# Spin amplification from a waiting time

**Problem.** A closed-shell Hartree–Fock solution of a stretched H₆ ring (STO-3G basis) is given a small spin polarization along its unstable direction. Building the Fock matrix and refilling its lowest orbitals multiplies this polarization by $J$. Linear mixing adds only a fraction $\alpha$ of the change from input to output, so each step multiplies the error by $1+\alpha(J-1)$. Estimate $J$.

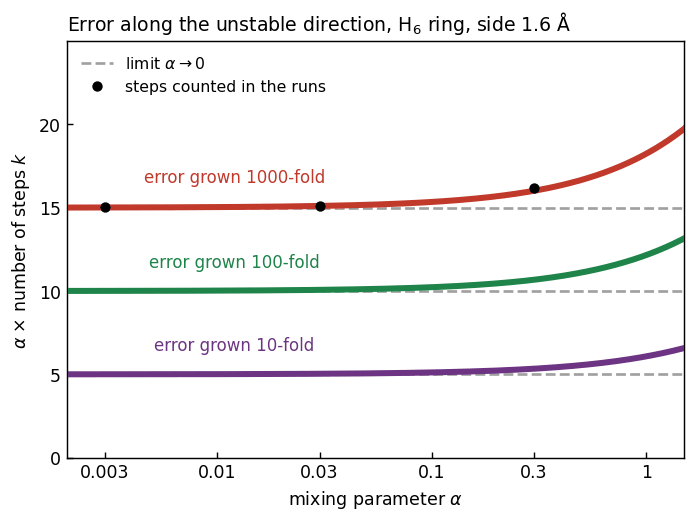

## Solution

For growth by a factor $G$ in $k$ steps,

$$\alpha k=\frac{\alpha\ln G}{\ln[1+\alpha(J-1)]}\;\xrightarrow{\alpha\to0}\;\frac{\ln G}{J-1}.$$

Read the height $h$ of the dashed line under the red curve, where $G=1000$:

$$J=1+\frac{\ln 1000}{h}\approx1.46.$$

The output is polarized almost half as strongly again as the input. Since $J>1$, every positive $\alpha$ makes the error grow; a smaller one only spreads the growth over more steps.

## Check against a run

At $\alpha=0.3$ the factor per step is $1+0.3\times0.46=1.138$, so thousandfold growth needs $6.908/\ln1.138\approx53.4$ steps. A run counts whole steps, hence 54. Multiply by $\alpha$ and compare with the rightmost dot: the rounding up explains why it sits slightly above the curve.

The digits belong to this minimal basis; in cc-pVDZ, $J\approx1.29$.